## Problem

A graphene sheet is modelled by one orbital per site and nearest-neighbour hopping $-t$, with an assumed $t=$ 2.7 eV. The electrons do not interact, and energies are measured from the on-site energy of the perfect sheet. Site 0 receives an extra on-site energy $U$; the limit $U\to\infty$ represents a vacancy. Site 1 is a nearest neighbour of site 0.

Derive the Dyson equation. Then find the local density of states per spin at site 1, at zero energy and with Lorentzian half-width $y=$ 0.1 eV, for (a) $U=0$, (b) $U=$ 100 eV and (c) the vacancy.

## Solution

**1. Dyson equation.** Let $G^0(z)=(z-H_0)^{-1}$ and $G(z)=(z-H_0-V)^{-1}$, with $V=U|0\rangle\langle0|$. A diagram of $G$ is a string of $G^0$ lines joined by vertices $V$. Cutting every internal line that separates the diagram gives a unique ordered chain of proper parts $\Sigma$, and each such chain is one diagram:

$$G=G^0+G^0\Sigma G^0+G^0\Sigma G^0\Sigma G^0+\dots=G^0+G^0\Sigma G .$$

Every internal line here separates its string, so the proper part is the single vertex, $\Sigma=V$. Multiplying $(z-H_0-V)G=1$ by $G^0$ from the left gives the same equation without a series, hence for any finite $U$ at nonreal $z$. Thus $G^{-1}=(G^0)^{-1}-\Sigma$, and

$$G=G^0+G^0MG^0,\qquad M=\Sigma(1-G^0\Sigma)^{-1}=|0\rangle\frac{U}{1-Ug}\langle0|,\qquad g=G^0_{00}.$$

**2. Vacancy limit.** For $U\to\infty$ at $g\neq0$, the matrix element of $M$ tends to $-1/g$, and $G_{0j}=G^0_{0j}/(1-Ug)\to0$. Site 0 then drops out of the equations for all other sites, which become those of the sheet without it. At site 1, where $G^0_{11}=g$ by sublattice symmetry,

$$G_{11}=g-\frac{G^0_{10}G^0_{01}}{g}.$$

**3. Perfect sheet at $z=iy$.** With Bloch phases $a,b$ and $f=1+e^{-ia}+e^{-ib}$, $g$ is the average of $z/(z^2-t^2|f|^2)$ over both phases. Since

$$|f|^2=1+4\cos^2\tfrac a2+4\cos\tfrac a2\cos\!\left(b-\tfrac a2\right),$$

the $b$ integral is elementary. With $\theta=a/2$ and $\eta=y/t$, it leaves $g=-i\gamma$, where

$$\gamma=\frac{2\eta}{\pi t}\int_0^{\pi/2}\frac{d\theta}{\sqrt{[\eta^2+(1+2\cos\theta)^2][\eta^2+(1-2\cos\theta)^2]}}.$$

This gives $\gamma=$ 0.0221 eV$^{-1}$.

The 00 element of $(z-H_0)G^0=1$ reads $zg+3tG^0_{10}=1$, because the three neighbours are equivalent. Hence

$$G^0_{10}=G^0_{01}=\frac{1-y\gamma}{3t},$$

which is 0.123 eV$^{-1}$.

**4. Density of states.** The broadened density is $\rho_1=-\operatorname{Im}G_{11}(iy)/\pi$, since each eigenstate of energy $E$ contributes its weight at site 1 times $(y/\pi)/(E^2+y^2)$. Inserting $M$ gives

$$\rho_1=\frac1\pi\left[\gamma+\frac{(G^0_{10})^2}{\gamma}\,\frac{U^2\gamma^2}{1+U^2\gamma^2}\right].$$

The last fraction is 0 for $U=0$ and tends to 1 for the vacancy.

$U$ is varied on a logarithmic axis in the plot of $\rho_1$, with $t=$ 2.7 eV and $y=$ 0.1 eV held fixed. The density rises from the value of the perfect sheet to that of the vacancy, and it lies halfway between them at $U=1/\gamma=$ 45.2 eV.

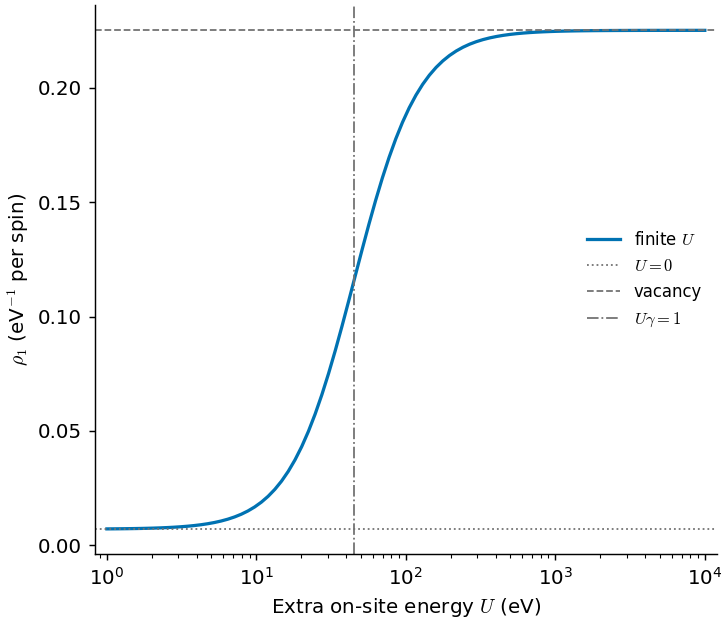

| Case | $\rho_1$ (eV$^{-1}$ per spin) |
|---|---|
| (a) $U=0$ | 0.00705 |
| (b) $U=$ 100 eV | 0.188 |
| (c) $U\to\infty$ | 0.225 |

In case (b), $|Ug|=U\gamma=$ 2.21 exceeds 1, so the geometric series for $M$ diverges, while the closed Dyson equation still gives the result. In this model the vacancy raises the broadened density at site 1 by a factor of 31.9.